\section*{Coulomb and exchange integrals of a 1s--2p pair: response to five changes}

Two electrons occupy a hydrogenic 1s orbital and a hydrogenic 2p orbital. We change one thing at a time: the nuclear charge, the size of the 2p orbital, its angular form, the screening of the interaction, or its range. Does each integral rise or fall, and by how much? For each change we first make a prediction and then calculate.

\subsection*{Conventions}

We use atomic units, with lengths in bohr and energies in hartree. The spatial orbitals $\phi_i$ are normalized, bounded and exponentially decaying, and they may be complex. They are prescribed functions and are not reoptimized after a change, so the numbers below belong to this frozen-orbital model.

The electrons interact through a real kernel $w(r_{12})$. With the Fourier transform $\tilde f(\mathbf k)=\int f(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r$, the convolution and Parseval theorems give, for two charge distributions $f$ and $g$,
\begin{equation}
(f|g)=\iint f^*(\mathbf r_1)\,w(r_{12})\,g(\mathbf r_2)\,d^3r_1\,d^3r_2
=\frac{2}{\pi}\int_0^\infty m(k)\,\langle\tilde f^*\tilde g\rangle\,dk .
\label{eq:form}
\end{equation}
Here $m(k)=k^2\tilde w(k)/4\pi$, and the angle brackets average over the directions of $\mathbf k$. The kernel $e^{-\kappa r}/r$ has the transform
\begin{equation}
\frac{4\pi}{k}\int_0^\infty e^{-\kappa r}\sin kr\,dr=\frac{4\pi}{k^2+\kappa^2}.
\label{eq:yukawa}
\end{equation}
The limit $\kappa\to0$ gives $\tilde w=4\pi/k^2$, and hence $m=1$, for the Coulomb kernel $1/r$.

With the densities $\rho_i=|\phi_i|^2$ and the transition density $\rho_{ij}=\phi_i^*\phi_j$, the Coulomb and exchange integrals are
\begin{equation}
J_{ij}=(\rho_i|\rho_j),\qquad K_{ij}=(\rho_{ij}|\rho_{ij}).
\end{equation}
For two orthogonal orbitals, the Slater--Condon rules give a determinant the repulsion $J_{ij}-K_{ij}$ if the spins are parallel and $J_{ij}$ if they are opposite. The two determinants with opposite spins combine into a singlet, with repulsion $J_{ij}+K_{ij}$, and a triplet component, with $J_{ij}-K_{ij}$. Their one-electron energies are equal, so the singlet lies $2K_{ij}$ above the triplet.

\subsection*{The chain of inequalities}

The Coulomb kernel has two separate properties: \textbf{(R)} it is nonnegative in real space, $w(r)\ge0$; \textbf{(F)} it is nonnegative in Fourier space, $m(k)\ge0$. For any kernel with both properties and finite integrals,
\begin{equation}
0\le K_{ij}\le J_{ij}\le\sqrt{J_{ii}J_{jj}}\le\tfrac12\,(J_{ii}+J_{jj}).
\label{eq:chain}
\end{equation}

\emph{First link.} By (F) and Eq.~\eqref{eq:form}, $(f|f)\ge0$ for every $f$. Take $f=\rho_{ij}$.

\emph{Second link.} Expanding the square shows that
\begin{equation}
J_{ij}\pm K_{ij}=\frac12\iint w(r_{12})\,
\bigl|\phi_i(\mathbf r_1)\phi_j(\mathbf r_2)\pm\phi_j(\mathbf r_1)\phi_i(\mathbf r_2)\bigr|^2\,d^3r_1\,d^3r_2 .
\label{eq:square}
\end{equation}
By (R) both combinations are nonnegative, so $|K_{ij}|\le J_{ij}$. This step does not use (F).

\emph{Third link.} By (F), $(\rho_i-x\rho_j|\rho_i-x\rho_j)=J_{ii}-2xJ_{ij}+x^2J_{jj}$ is nonnegative for every real $x$. Its discriminant cannot be positive, which is the Schwarz inequality $J_{ij}^2\le J_{ii}J_{jj}$. For the Coulomb kernel $m>0$, so equality requires proportional densities, and normalization then makes them equal.

\emph{Fourth link.} This is $(\sqrt{J_{ii}}-\sqrt{J_{jj}})^2\ge0$.

\subsection*{The reference pair}

Take
\begin{equation}
\phi_s=\sqrt{a^3/\pi}\;e^{-ar},\qquad \phi_p=\sqrt{b^5/\pi}\;z\,e^{-br},
\end{equation}
which are orthogonal by parity for any exponents. A nucleus of charge $Z$ has $a=Z$ and $b=Z/2$. Write $c=a+b$ and $q=2b$. The transform of $e^{-cr}$ is $8\pi c/(c^2+k^2)^2$, and a factor $z$ becomes $i\,\partial/\partial k_z$. Therefore
\begin{equation}
\begin{aligned}
\tilde\rho_s&=\frac{16a^4}{(4a^2+k^2)^2},\qquad
\tilde\rho_{sp}=-\frac{32i\sqrt{a^3b^5}\,c\,k_z}{(c^2+k^2)^3},\\
\tilde\rho_p&=\frac{q^6\,[\,q^2-k^2-4k^2P_2(k_z/k)\,]}{(q^2+k^2)^4},
\end{aligned}
\label{eq:transforms}
\end{equation}
where $P_2(x)=(3x^2-1)/2$. The angular averages are $\langle k_z^2\rangle=k^2/3$, $\langle P_2\rangle=0$ and $\langle P_2^2\rangle=1/5$. The radial integrals are beta functions,
\begin{equation}
\int_0^\infty\frac{k^{2n}\,dk}{(q^2+k^2)^l}=\tfrac12\,q^{2n+1-2l}\,B\!\left(n+\tfrac12,\;l-n-\tfrac12\right),
\label{eq:beta}
\end{equation}
for integers $l>n\ge0$. With $m=1$, Eq.~\eqref{eq:form} gives
\begin{equation}
J_{ss}=\frac{5a}{8},\qquad
J_{pp}=\frac{93b}{256}+\frac{9b}{320}=\frac{501b}{1280},\qquad
K_{sp}=\frac{28\,a^3b^5}{3\,(a+b)^7}.
\label{eq:closed}
\end{equation}
The two terms of $J_{pp}$ come from the spherical part and the $P_2$ part of the density. For $J_{sp}$ we average the electrostatic potential of the 1s density,
\begin{equation}
V_s(r)=\frac{1-(1+ar)\,e^{-2ar}}{r},
\end{equation}
over the radial 2p distribution $\tfrac43b^5r^4e^{-2br}$:
\begin{equation}
J_{sp}=\frac b2-\frac{b^5\,(3a+b)}{2\,(a+b)^5}.
\label{eq:jsp}
\end{equation}

Our reference is $Z=3$. The four members of the chain are then, from left to right, 0.0512, 0.7284, 1.0492 and 1.2311 hartree, and the singlet--triplet splitting is 2.79 eV. Every change below starts from this reference.

\subsection*{Change 1: raise the nuclear charge}

\paragraph{Prediction.} Replacing $Z$ by $\lambda Z$ turns each orbital into $\lambda^{3/2}\phi(\lambda\mathbf r)$. All distances shrink by the factor $\lambda$, so $1/r_{12}$, and with it every member of the chain, is multiplied by $\lambda$. Going to $Z=4$ should raise each integral by 33.3\,\% and leave their ratios unchanged.

\paragraph{Calculation.} Equations~\eqref{eq:closed} and \eqref{eq:jsp} give $K_{sp}=0.0683$ and $J_{sp}=0.9712$ hartree. The ratio $K_{sp}/J_{sp}$ is 0.0703 at both charges, and the splitting grows to 3.72 eV.

\subsection*{Change 2: expand the 2p orbital}

Keep $a=Z$ and set $b=(Z-\sigma)/2$, with an assumed screening constant $\sigma=1$. This multiplies $b$ by $\eta=0.667$.

\paragraph{Prediction.} $J_{ss}$ is unchanged and $J_{pp}$ scales by $\eta$, so the Schwarz bound scales by $\sqrt\eta$. The chain therefore forces both $J_{sp}$ and $K_{sp}$ to zero as $b\to0$. At our $\eta$ the bound is 0.8567 hartree, still above the reference $J_{sp}$, so the signs need a further argument.

The expansion stretches each 2p radius from $r$ to $r/\eta$. By Gauss's law $V_s$ decreases with $r$, while $rV_s$ increases, since its derivative is $a(1+2ar)e^{-2ar}$. Hence
\begin{equation}
\eta\,V_s(r)<V_s(r/\eta)<V_s(r),
\end{equation}
and $J_{sp}$ must fall, by less than 33.3\,\%.

The transition density is proportional to $\sqrt{a^3b^5}\,z\,e^{-cr}$. The self-repulsion of $z\,e^{-cr}$ carries seven powers of the length $1/c$: six from the volume elements and two from $z$, less one from the kernel. Thus
\begin{equation}
\frac{\partial\ln K_{sp}}{\partial\ln b}=5-\frac{7b}{a+b}.
\end{equation}
This slope is $8/3$ at $b=a/2$ and grows as $b$ decreases. So $K_{sp}$ must fall by more than the fraction $1-\eta^{8/3}$, which is 66.1\,\%.

\paragraph{Calculation.} $J_{sp}$ falls by 32.0\,\% and $K_{sp}$ by 70.0\,\%, each on the predicted side of its limit. The splitting drops to 0.837 eV.

\subsection*{Change 3: make the 2p orbital complex}

Replace $p_z$ by $p_+=(p_x+ip_y)/\sqrt2$, with the same radial function.

\paragraph{Prediction.} The new density is $(\rho_x+\rho_y)/2$. Because the 1s orbital is spherical, the three real 2p orbitals share one value of $J_{sp}$ and one of $K_{sp}$. The cross term $(\rho_{sx}|\rho_{sy})$ vanishes by the reflection $x\to-x$. Neither $J_{sp}$ nor $K_{sp}$ changes.

The self-repulsion of the 2p orbital becomes
\begin{equation}
J_{++}=\tfrac14\,(J_{xx}+2J_{xy}+J_{yy})=\tfrac12\,(J_{xx}+J_{xy}).
\end{equation}
Apply the chain to the pair $p_x,p_y$. Their densities differ and $J_{xx}=J_{yy}=J_{pp}$, so $0\le J_{xy}<J_{pp}$. The self-repulsion must fall, by at most one half, and the Schwarz bound on $J_{sp}$ must tighten.

\paragraph{Calculation.} The three functions $P_2(k_x/k)$, $P_2(k_y/k)$ and $P_2(k_z/k)$ sum to zero. Averaging $\tilde\rho_x$ and $\tilde\rho_y$ therefore multiplies the $P_2$ term of Eq.~\eqref{eq:transforms} by $-1/2$, and its contribution to the self-repulsion by $1/4$:
\begin{equation}
J_{++}=\frac{93b}{256}+\frac14\cdot\frac{9b}{320}=\frac{237b}{640}.
\end{equation}
The self-repulsion falls by 5.39\,\% and the Schwarz bound by 2.73\,\%, while the splitting stays the same.

\subsection*{Change 4: screen the interaction}

Take $w=e^{-\kappa r}/r$ with an assumed $\kappa=0.1$ bohr$^{-1}$. For a change of kernel, define the removed part $u=1/r-w$, and let a superscript $u$ mark an integral evaluated with it. Equation~\eqref{eq:form} is linear in the kernel, so the new integrals are $J-J^u$ and $K-K^u$, where $J$ and $K$ are the reference values.

\paragraph{Prediction.} By Eq.~\eqref{eq:yukawa} the screened kernel satisfies (R) and (F), so the chain survives. The removed part satisfies both conditions too:
\begin{equation}
0<u(r)=\frac{1-e^{-\kappa r}}{r}\le\kappa,\qquad m^u(k)=\frac{\kappa^2}{k^2+\kappa^2}>0 .
\end{equation}
The losses therefore obey a chain of their own,
\begin{equation}
0\le K^u_{sp}\le J^u_{sp}\le\sqrt{J^u_{ss}J^u_{pp}}\le\kappa ,
\end{equation}
where the last step uses $u\le\kappa$ and the normalization of the densities. Both integrals fall, and $J_{sp}$ loses at least as much as $K_{sp}$, but no more than 13.7\,\% of its value.

As $\kappa\to0$ the ratio $u/\kappa$ tends to one, so $J^u_{sp}/\kappa$ tends to one. A constant kernel contributes nothing to $K_{sp}$, because orthogonality makes the total transition charge zero. Using $m^u\le\kappa^2/k^2$ and Eq.~\eqref{eq:beta},
\begin{equation}
K^u_{sp}\le\frac{2\kappa^2}{\pi}\int_0^\infty\frac{\langle|\tilde\rho_{sp}|^2\rangle}{k^2}\,dk=\frac{9\kappa^2}{c^2}\,K_{sp}.
\end{equation}
The Coulomb integral thus responds at first order in $\kappa$ and the exchange integral at second order. Here $K_{sp}$ should fall by no more than 0.444\,\%.

\paragraph{Calculation.} Quadrature of Eq.~\eqref{eq:form} with $m^u$ and the transforms \eqref{eq:transforms} gives $J^u_{sp}=0.0918$ hartree, a fall of 12.6\,\%. The exchange integral falls by 0.407\,\%.

\subsection*{Change 5: cut off the interaction}

Keep $w=1/r$ for $r<R$ and set $w=0$ beyond, with an assumed $R=2$ bohr.

\paragraph{Prediction.} The transform is $(4\pi/k)\int_0^R\sin kr\,dr$, so $m=1-\cos kR\ge0$ and the chain again survives. The removed tail, however, has $m^u=\cos kR$, which takes both signs. It satisfies (R) but not (F). Equation~\eqref{eq:square} and $u\le1/R$ still give
\begin{equation}
|K^u_{sp}|\le J^u_{sp}\le 1/R .
\end{equation}
So $J_{sp}$ falls, by at most 0.50 hartree, and $K_{sp}$ moves by no more than $J_{sp}$ does, in a direction that the inequalities leave open.

To find the direction, note that $\rho_{sp}$ has a positive lobe at $z>0$ and a negative lobe at $z<0$, with extrema $2/c=0.444$ bohr apart. Pairs of points in the same lobe add to $K_{sp}$, and pairs in opposite lobes subtract from it. Our cutoff is larger than this spacing and removes widely separated pairs. We expect the opposite-lobe pairs to dominate among them, so that $K_{sp}$ \emph{rises} although the repulsion has been weakened.

\paragraph{Calculation.} Write $\cos kR$ as the real part of $e^{ikR}$, extend the even integrand to the whole real axis, and take the residue at $k=ic$. With $y=cR$,
\begin{equation}
\frac{K^u_{sp}}{K_{sp}}=e^{-y}\left(1+y+\frac{2y^2}{7}-\frac{y^3}{21}-\frac{y^4}{21}-\frac{y^5}{105}\right).
\end{equation}
By Descartes' rule of signs the polynomial has one positive root. It lies at $y=2.87$, or $R=0.638$ bohr. A shorter cutoff lowers $K_{sp}$ and a longer one raises it. At our $R$ the exchange integral rises by 10.8\,\%, and the splitting becomes 3.09 eV. Quadrature gives $J^u_{sp}=0.1294$ hartree, so $J_{sp}$ falls by 17.8\,\%.

Taken as a kernel by itself, the tail breaks both links that were proved from (F): $K^u_{sp}=-0.0055$ hartree is negative, and $J^u_{sp}$ exceeds $\sqrt{J^u_{ss}J^u_{pp}}=0.0206$ hartree. Positivity in real space is therefore not sufficient for the first link or for the third.

The exchange integral overshoots its reference value as the cutoff moves outward, while the Coulomb integral approaches its own steadily from below. The figure shows both for the cut-off kernel as functions of $R$, each divided by its value for the full kernel $1/r$, with the reference orbitals at $Z=3$ held fixed. Beyond $R=0.638$ bohr the removed tail has $K^u_{sp}<0$, so the cutoff raises $K_{sp}$ although it lowers $J_{sp}$.

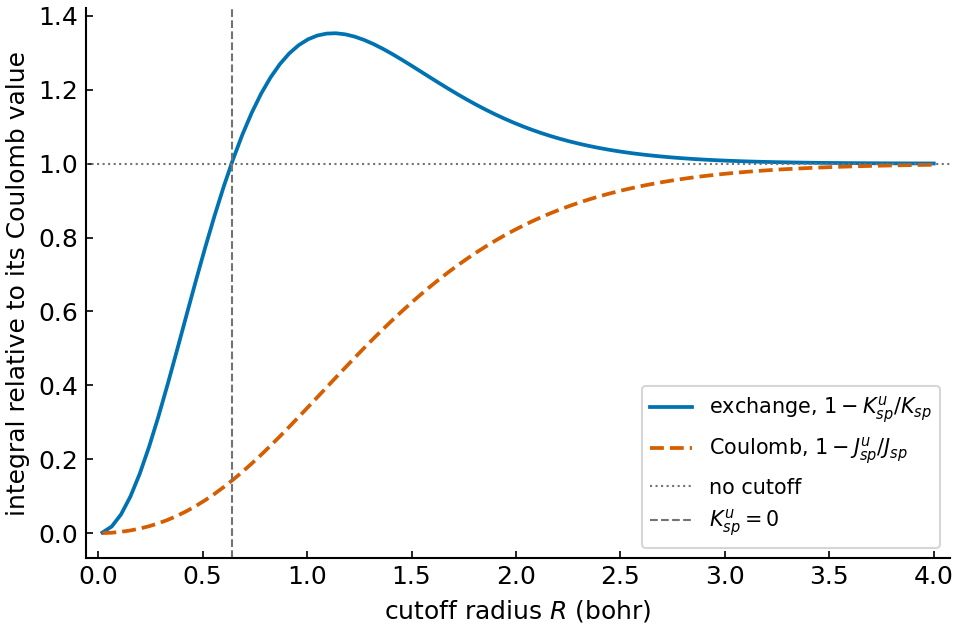

\subsection*{The chain after each change}

All entries are in hartree. Each kernel $w$ satisfies (R) and (F), and each row increases from left to right, in agreement with Eq.~\eqref{eq:chain}.

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $K_{sp}$ & $J_{sp}$ & $\sqrt{J_{ss}J_{pp}}$ & $(J_{ss}+J_{pp})/2$\\
\hline
Reference & 0.0512 & 0.7284 & 1.0492 & 1.2311\\
1. Higher nuclear charge & 0.0683 & 0.9712 & 1.3989 & 1.6414\\
2. Expanded 2p orbital & 0.0154 & 0.4951 & 0.8567 & 1.1332\\
3. Complex 2p orbital & 0.0512 & 0.7284 & 1.0205 & 1.2152\\
4. Screened interaction & 0.0510 & 0.6366 & 0.9409 & 1.1381\\
5. Cut-off interaction & 0.0568 & 0.5990 & 0.8526 & 1.1305\\
\hline
\end{tabular}
\end{center}